\section*{The doping level of slowest self-diffusion in silicon}

A stack of silicon layers of alternating isotopic composition loses its isotope contrast during an anneal, at a rate set by the self-diffusion coefficient $D_{\mathrm{SD}}$. If the native defects that move the atoms can be charged, this coefficient depends on doping. We find the doping at which it is smallest, and then change one thing at a time in a boron-doped stack at $950\,^\circ$C. At each question marked \textbf{Predict}, commit to a sign and a rough size before reading on.

\subsection*{Premises}

The results hold under four premises.
\begin{enumerate}
\item Host atoms move by single vacancies and self-interstitials, which are neutral, singly negative or singly positive. These defects are in thermal equilibrium, are dilute, and are too few to enter the charge balance.
\item Electrons and holes obey Boltzmann statistics. Their concentrations satisfy $np=n_i^2$ and $n/n_i=\exp[(E_F-E_i)/k_BT]$, where $n_i$ is the intrinsic concentration, $E_F$ the Fermi level and $E_i$ its intrinsic position. Doping changes neither the band edges, nor the defect levels, nor the jump rate of a defect in a given charge state.
\item Dopants are fully ionised and uniform across the stack, so there is no electric field. Transport of host atoms by dopant--defect pairs is left out of the model.
\item All silicon isotopes have the same jump rates.
\end{enumerate}

\subsection*{Three channels and their minimum}

Forming a neutral defect takes no electron from the crystal, so its equilibrium concentration $C_0$ does not depend on $E_F$. Making it negative moves an electron from the Fermi level to the acceptor level $E_-$ of the defect. Making it positive moves an electron from its donor level $E_+$ to the Fermi level. With degeneracy ratios $g_-$ and $g_+$,
\begin{equation}
\frac{C_-}{C_0}=g_-\exp\frac{E_F-E_-}{k_BT},\qquad
\frac{C_+}{C_0}=g_+\exp\frac{E_+-E_F}{k_BT}.
\end{equation}
Put $x=n/n_i$. By premise 2, $C_-$ is proportional to $x$ and $C_+$ to $1/x$. A defect species of concentration $C$, diffusivity $d$ and correlation factor $f$ contributes $fdC/C_{\mathrm{Si}}$ to self-diffusion, where $C_{\mathrm{Si}}$ is the density of lattice sites. Collecting vacancies and interstitials of equal charge gives three channels,
\begin{equation}\label{eq:D}
D_{\mathrm{SD}}=D_0+D_m\,x+\frac{D_p}{x}.
\end{equation}
The positive coefficients $D_0$, $D_m$ and $D_p$ are the contributions of neutral, negative and positive defects in intrinsic material, where the total is $D_i=D_0+D_m+D_p$.

\medskip\noindent\textbf{Predict.} Heavy doping of either type makes one term of Eq.~\eqref{eq:D} large. Does it follow that intrinsic material is the slowest?

\medskip\noindent\textbf{Answer.} It does not. The product of the two charged terms is $D_mD_p$ at every doping, and a sum of two positive numbers with a fixed product is least when they are equal. With $G=\sqrt{D_mD_p}$,
\begin{equation}\label{eq:square}
D_{\mathrm{SD}}=D_0+2G+\left(\sqrt{D_mx}-\sqrt{D_p/x}\right)^2 .
\end{equation}
The square vanishes at a single value of $x$, which gives the minimum:
\begin{equation}\label{eq:min}
x^*=\sqrt{\frac{D_p}{D_m}},\qquad D_{\min}=D_0+2\sqrt{D_mD_p}.
\end{equation}
There each charged channel carries the same amount, $G$. Setting $x=1$ in Eq.~\eqref{eq:square} gives
\begin{equation}\label{eq:dip}
D_i-D_{\min}=\left(\sqrt{D_m}-\sqrt{D_p}\right)^2 ,
\end{equation}
so intrinsic material is the slowest if and only if $D_m=D_p$.

\subsection*{From the Fermi level to the boron concentration}

Let $N$ be the net acceptor concentration, equal to the boron concentration when there are no donors. Define $u=-\ln x=(E_i-E_F)/k_BT$, which is positive in p-type material. Then $p=n_ie^{u}$ and $n=n_ie^{-u}$, and neutrality, $p-n=N$, reads
\begin{equation}\label{eq:neutral}
N=2n_i\sinh u .
\end{equation}
In this variable Eq.~\eqref{eq:D} is symmetric about its minimum:
\begin{equation}\label{eq:cosh}
D_{\mathrm{SD}}=D_0+2G\cosh(u-u^*),\qquad u^*=\frac12\ln\frac{D_m}{D_p}.
\end{equation}
The doping level of slowest diffusion is therefore
\begin{equation}\label{eq:Nstar}
N^*=2n_i\sinh u^*=n_i\,\frac{D_m-D_p}{\sqrt{D_mD_p}} .
\end{equation}
The minimum lies on the p-type side, within reach of boron, when $D_m>D_p$. It lies on the n-type side when $D_p>D_m$.

\subsection*{The reference stack}

At $T=1223.15$~K we assume $n_i=5 \times 10^{18}$~cm$^{-3}$ and the coefficients $D_0=2 \times 10^{-18}$~cm$^2$/s, $D_m=9 \times 10^{-18}$~cm$^2$/s and $D_p=10^{-18}$~cm$^2$/s. These values, including the ordering $D_m>D_p$, define a model. Every number below belongs to that model and is no measured property of silicon.

The model has $D_i=1.20 \times 10^{-17}$~cm$^2$/s and $G=3.00 \times 10^{-18}$~cm$^2$/s. Its minimum, $D_{\min}=8.00 \times 10^{-18}$~cm$^2$/s, lies $33.3$\,\% below $D_i$. It is reached at $x^*=0.333$, or $u^*=1.10$, with the Fermi level $116$~meV below $E_i$. The boron concentration needed is $N^*=1.33 \times 10^{19}$~cm$^{-3}$.

To turn a diffusion coefficient into a signal, take a periodic stack of period $\Lambda=40$~nm, annealed for $t=36000$~s. The fraction $c$ of one isotope obeys $\partial c/\partial t=D_{\mathrm{SD}}\,\partial^2c/\partial z^2$ along the depth $z$. Inserting the fundamental Fourier component, proportional to $\cos(2\pi z/\Lambda)$, shows that the fraction of its amplitude that survives the anneal is
\begin{equation}\label{eq:A}
A=\exp\left(-\frac{4\pi^2D_{\mathrm{SD}}\,t}{\Lambda^2}\right).
\end{equation}
We call $A$ the surviving contrast. It is $0.344$ for the undoped stack and has its largest value, $0.491$, at $N^*$.

\subsection*{Change 1: boron is added to the undoped stack}

\noindent\textbf{Predict.} The boron concentration goes from zero to $10^{18}$~cm$^{-3}$. Do the layers mix faster or more slowly, and by how many per cent?

\medskip\noindent\textbf{Reasoning.} Boron raises $u$. To first order, a small $u$ removes the fraction $u$ of the negative defects and adds the same fraction to the positive ones. The negative channel starts as the larger, so the loss outweighs the gain and mixing slows. Equation~\eqref{eq:neutral} gives $u\approx N/2n_i$, and hence
\begin{equation}\label{eq:linear}
\frac{D_{\mathrm{SD}}-D_i}{D_i}\approx-\frac{D_m-D_p}{D_i}\,\frac{N}{2n_i}.
\end{equation}
The predicted change is $-6.67$\,\%.

\medskip\noindent\textbf{Calculation.} With $y=N/2n_i$, neutrality gives $e^{\pm u}=\sqrt{1+y^2}\pm y$, so
\begin{equation}\label{eq:DN}
D_{\mathrm{SD}}=D_0+(D_m+D_p)\sqrt{1+y^2}-(D_m-D_p)\,y .
\end{equation}
This yields a change of $-6.25$\,\%. The estimate~\eqref{eq:linear} amounts to replacing the square root by 1, so it overstates the drop.

\medskip\noindent\textbf{Predict.} More boron takes the stack through the minimum, and at some concentration $N_r$ the coefficient returns to $D_i$. Is $N_r$ equal to $2N^*$, smaller, or larger? What happens at $8 \times 10^{19}$~cm$^{-3}$?

\medskip\noindent\textbf{Reasoning.} The symmetry of Eq.~\eqref{eq:cosh} is in $u$, so the return occurs at $u=2u^*$. For positive $u$ the concentration grows faster than in proportion to $u$, so $N_r$ exceeds $2N^*$. Beyond $N_r$ the stack mixes faster than the undoped one. For $N\gg n_i$ the hole concentration approaches $N$ and the negative channel dies out, leaving $D_{\mathrm{SD}}\approx D_0+D_pN/n_i$. At $8 \times 10^{19}$~cm$^{-3}$ this predicts $D_{\mathrm{SD}}/D_i\approx1.50$.

\medskip\noindent\textbf{Calculation.} The return lies at
\begin{equation}
N_r=2n_i\sinh 2u^*=2N^*\cosh u^*=N^*\,\frac{D_m+D_p}{G},
\end{equation}
which is $3.33$ times $N^*$. Equations~\eqref{eq:DN} and~\eqref{eq:A} give the following series, in which the third row is the minimum and the fourth the return.

\begin{center}
\begin{tabular}{cccc}
\hline
$N$ (cm$^{-3}$) & $n/n_i$ & $D_{\mathrm{SD}}/D_i$ & $A$\\
\hline
$0$ & $1$ & $1$ & $0.344$\\
$10^{18}$ & $0.905$ & $0.937$ & $0.368$\\
$1.33 \times 10^{19}$ & $0.333$ & $0.667$ & $0.491$\\
$4.44 \times 10^{19}$ & $0.111$ & $1$ & $0.344$\\
$8 \times 10^{19}$ & $0.0623$ & $1.55$ & $0.191$\\
\hline
\end{tabular}
\end{center}

The first and fourth rows have the same contrast, but the charged channels have exchanged sizes: at $N_r$ the negative defects carry $D_p$ and the positive defects carry $D_m$. Equal contrast in a doped and an undoped stack is thus no proof that the defects are neutral. We call the stack of the last row the heavily doped stack.

The total passes through its minimum where the falling negative channel crosses the rising positive one, at $N^*=1.33 \times 10^{19}$~cm$^{-3}$, and the positive channel then lifts it back through $D_i$ at $N_r=4.44 \times 10^{19}$~cm$^{-3}$. The curves show $D_{\mathrm{SD}}$ and the three terms of Eq.~\eqref{eq:D}, in units of $D_i$, against the boron concentration on a logarithmic axis, with $n_i$, $D_0$, $D_m$ and $D_p$ held at their reference values for $950\,^\circ$C.

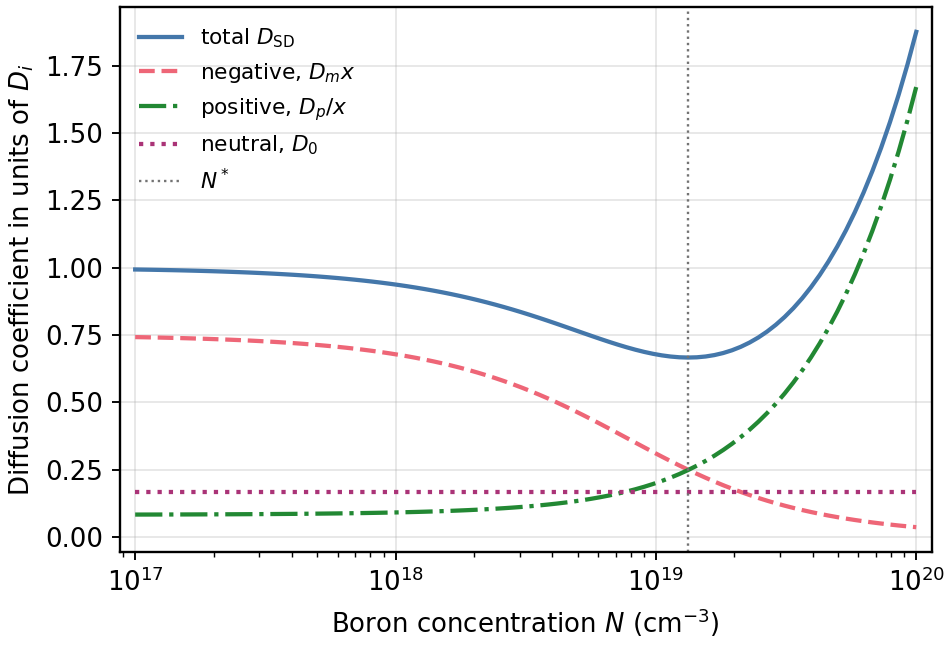

\subsection*{Change 2: the boron concentration misses its target}

\noindent\textbf{Predict.} A stack meant to contain $N^*$ receives $10$\,\% too much boron, or $10$\,\% too little. What is the sign of the response in each case? Does the same excess matter more or less in the heavily doped stack?

\medskip\noindent\textbf{Reasoning.} Differentiating Eq.~\eqref{eq:neutral} gives $du/d\ln N=\tanh u$. The logarithmic sensitivity to doping is then
\begin{equation}\label{eq:sigma}
\sigma=\frac{\partial\ln D_{\mathrm{SD}}}{\partial\ln N}
=\frac{D_pe^{u}-D_me^{-u}}{D_{\mathrm{SD}}}\,\tanh u .
\end{equation}
At $N^*$ the charged channels are equal and $\sigma=0$. The response is of second order, and it is an increase for either sign of the error. A relative error $\epsilon$ shifts $u$ by about $\epsilon\tanh u^*$, and expanding the hyperbolic cosine in Eq.~\eqref{eq:cosh} gives
\begin{equation}
\frac{D_{\mathrm{SD}}-D_{\min}}{D_{\min}}\approx\frac{G}{D_{\min}}\,\epsilon^2\tanh^2u^*,
\qquad \tanh u^*=\frac{D_m-D_p}{D_m+D_p}.
\end{equation}
The predicted increase is $0.240$\,\%. In the heavily doped stack the channels are out of balance, $\sigma=0.826$, and the first-order response $\sigma\epsilon$ to the excess is $8.26$\,\%.

\medskip\noindent\textbf{Calculation.} Equation~\eqref{eq:DN} gives increases of $0.225$\,\% for the excess and $0.256$\,\% for the deficit. The deficit costs more because $u$ is a concave function of $N$ for positive $N$, so a step down in $N$ moves $u$ further than an equal step up. In the heavily doped stack the excess raises $D_{\mathrm{SD}}$ by $8.29$\,\%, which is $37$ times the response at the minimum.

\subsection*{Change 3: donors are added}

\noindent\textbf{Predict.} Keep the boron concentration at $N^*$ and add a uniform donor concentration $N_D$. What happens for $N_D=N^*$? For $N_D=2N^*$ the net doping has its original magnitude again. Does the diffusion coefficient return to $D_{\min}$?

\medskip\noindent\textbf{Reasoning.} Dopants enter through neutrality alone, with $N=N^*-N_D$. Any donor addition moves the stack off the minimum and speeds up mixing. At $N_D=N^*$ the material is fully compensated and behaves as the undoped stack does. At $N_D=2N^*$ the sign of $u$ is reversed, but the symmetry point of Eq.~\eqref{eq:cosh} is $u^*$ and not zero, so the coefficient does not return. Instead $x$ goes from $x^*$ to $1/x^*$, a rise by the factor $D_m/D_p$. The negative channel grows by this factor and by itself supplies $3.38$ times $D_{\min}$, which is a lower bound on the total.

\medskip\noindent\textbf{Calculation.} Full compensation raises the coefficient from $D_{\min}$ to $D_i$, by $50$\,\%. For $N_D=2N^*$, putting $u=-u^*$ gives
\begin{equation}
D_{\mathrm{SD}}=D_0+G\left(\frac{D_m}{D_p}+\frac{D_p}{D_m}\right),
\end{equation}
or $3.67$ times $D_{\min}$. The surviving contrast falls from $0.491$ to $0.0739$.

\subsection*{Change 4: one channel is made stronger}

\noindent\textbf{Predict.} Multiply $D_p$ by $s=4$, with $D_0$, $D_m$ and $n_i$ fixed. Does the slowest stack now need more boron or less? By what factor does the charged part of $D_{\min}$ grow?

\medskip\noindent\textbf{Reasoning.} Boron lowers the total as long as the negative channel exceeds the positive one. A stronger positive channel draws level sooner, so less boron is needed. The charged part of the minimum is twice a geometric mean, so it grows by $\sqrt{s}$, here a factor of 2. A stack left at the old $N^*$ speeds up by more than the minimum does, because its positive channel takes the full factor $s$ and its negative channel is unchanged.

\medskip\noindent\textbf{Calculation.} Let $x^*$, $G$ and $D_{\min}$ without an argument keep their reference values. Equations~\eqref{eq:min} and~\eqref{eq:Nstar} give
\begin{equation}
x^*(s)=x^*\sqrt{s},\qquad
N^*(s)=n_i\,\frac{D_m-sD_p}{G\sqrt{s}},\qquad
D_{\min}(s)=D_0+2G\sqrt{s}.
\end{equation}
The stack left at the old doping has
\begin{equation}
D_{\mathrm{old}}(s)=D_0+G(1+s)=D_{\min}(s)+G\left(\sqrt{s}-1\right)^2 .
\end{equation}
The last term is of second order in $s-1$. For a small change, the fixed stack and the moving minimum therefore respond alike, by $G/D_{\min}=0.375$ per cent for each per cent of $D_p$. For larger changes they separate:

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ & $x^*(s)$ & $N^*(s)$ (cm$^{-3}$) & $D_{\min}(s)/D_{\min}$ & $D_{\mathrm{old}}(s)/D_{\min}$\\
\hline
$1$ & $0.333$ & $1.33 \times 10^{19}$ & $1$ & $1$\\
$4$ & $0.667$ & $4.17 \times 10^{18}$ & $1.750$ & $2.125$\\
$9$ & $1$ & $0$ & $2.500$ & $4.000$\\
$16$ & $1.33$ & $-2.92 \times 10^{18}$ & $3.250$ & $6.625$\\
\hline
\end{tabular}
\end{center}

The third row has $s=D_m/D_p$. The two charged coefficients are then equal, and the intrinsic stack is the slowest. In the fourth row $N^*(s)$ is negative, so reaching the minimum takes donors. Every boron addition then moves $u$ away from the minimum and speeds up mixing. Within the model, the sign of the response to the first trace of boron thus tells which charged coefficient is the larger.

\medskip\noindent\textbf{Predict.} Return to the reference values and double $D_0$ instead. Does the minimum move?

\medskip\noindent\textbf{Answer.} The neutral channel adds the same amount at every doping, so $N^*$ and the absolute depth of the dip, Eq.~\eqref{eq:dip}, stay as they were. The minimum value rises by the fraction $D_0/D_{\min}$, or $25$\,\%. Since $D_i$ rises too, the relative depth of the dip shrinks from $33.3$\,\% to $28.6$\,\%.

\subsection*{Change 5: the anneal is hotter}

Raise the temperature by $20$~K to $T'$, and define $b=1/k_BT-1/k_BT'$, here $0.153$~eV$^{-1}$. Over this interval we assume Arrhenius laws: $D_0$, $D_m$, $D_p$ and $n_i$ are multiplied by $e^{Q_0b}$, $e^{Q_mb}$, $e^{Q_pb}$ and $e^{E_nb}$, respectively. The assumed activation energies are $Q_0=5.0$~eV, $Q_m=4.5$~eV, $Q_p=4.9$~eV and $E_n=0.7$~eV. Derivatives with respect to $b$ are taken at $b=0$.

\medskip\noindent\textbf{Predict.} Does $x^*$ move towards 1 or away from it? Must $N^*$ follow it towards intrinsic material?

\medskip\noindent\textbf{Reasoning.} Since $Q_p>Q_m$, heating strengthens the positive channel relative to the negative one. As in Change~4, $x^*$ moves towards 1, with $du^*/db=(Q_m-Q_p)/2$. But $n_i$ also grows, so that a given $u$ takes more boron. The two effects compete in Eq.~\eqref{eq:Nstar}:
\begin{equation}\label{eq:EN}
E_N\equiv\frac{d\ln N^*}{db}=E_n+\frac{Q_m-Q_p}{2\tanh u^*}.
\end{equation}
The second term is $-0.250$~eV, smaller in magnitude than $E_n$, which leaves $E_N=0.450$~eV. We predict that $N^*$ rises, by a factor of about $e^{E_Nb}=1.071$. The sign of $E_N$ would reverse if $Q_p-Q_m$ exceeded $2E_n\tanh u^*=1.12$~eV.

\medskip\noindent\textbf{Calculation.} Inserting the heated coefficients in Eqs.~\eqref{eq:min} and~\eqref{eq:Nstar} moves $x^*$ from $0.333$ to $0.344$. At the same time $N^*$ rises to $1.43 \times 10^{19}$~cm$^{-3}$, a factor of $1.071$. The slowest stack is closer to intrinsic in its ratio $n/n_i$, although it contains more boron.

\medskip\noindent\textbf{Predict.} Heat two stacks without changing their boron content: the one at the original $N^*$, and the heavily doped one. The second relies mostly on the positive channel, which has the higher activation energy of the two charged channels. Does it speed up by the larger factor?

\medskip\noindent\textbf{Reasoning.} Heating acts on the three coefficients and on $u$. Because $u$ depends on $N/n_i$, a relative rise of $n_i$ acts as an equal relative fall of $N$, and the response to that is given by Eq.~\eqref{eq:sigma}. The apparent activation energy at fixed boron content is
\begin{equation}\label{eq:Q}
Q(N)\equiv\frac{\partial\ln D_{\mathrm{SD}}}{\partial b}
=\frac{D_0Q_0+D_me^{-u}Q_m+D_pe^{u}Q_p}{D_{\mathrm{SD}}}-\sigma E_n .
\end{equation}
At the minimum $\sigma=0$ and both charged channels equal $G$, so $E_n$ drops out:
\begin{equation}
Q(N^*)=\frac{D_0Q_0+G\,(Q_m+Q_p)}{D_{\min}}.
\end{equation}
This equals $d\ln D_{\min}/db$, as differentiation of Eq.~\eqref{eq:min} confirms. Its value is $4.78$~eV, and it predicts a factor $e^{Q(N^*)b}=2.07$.

In the heavily doped stack the weighted mean in Eq.~\eqref{eq:Q} is higher, $4.90$~eV. But the growth of $n_i$ lowers $p/n_i$ and takes away part of the enhancement that boron provided. This subtracts $\sigma E_n=0.578$~eV and leaves $4.32$~eV. The heavily doped stack should therefore speed up by the smaller factor, about $1.93$.

\medskip\noindent\textbf{Calculation.} Equation~\eqref{eq:DN} with the heated parameters gives a factor of $2.08$ for the stack at the original $N^*$ and $1.94$ for the heavily doped stack, in the predicted order. Their surviving contrasts fall from $0.491$ to $0.229$ and from $0.191$ to $0.0407$. Although the optimum boron concentration has moved by $7.1$\,\%, the stack doped for the original temperature lies just $0.11$\,\% above the new minimum, because a miss in doping enters at second order, as in Change~2.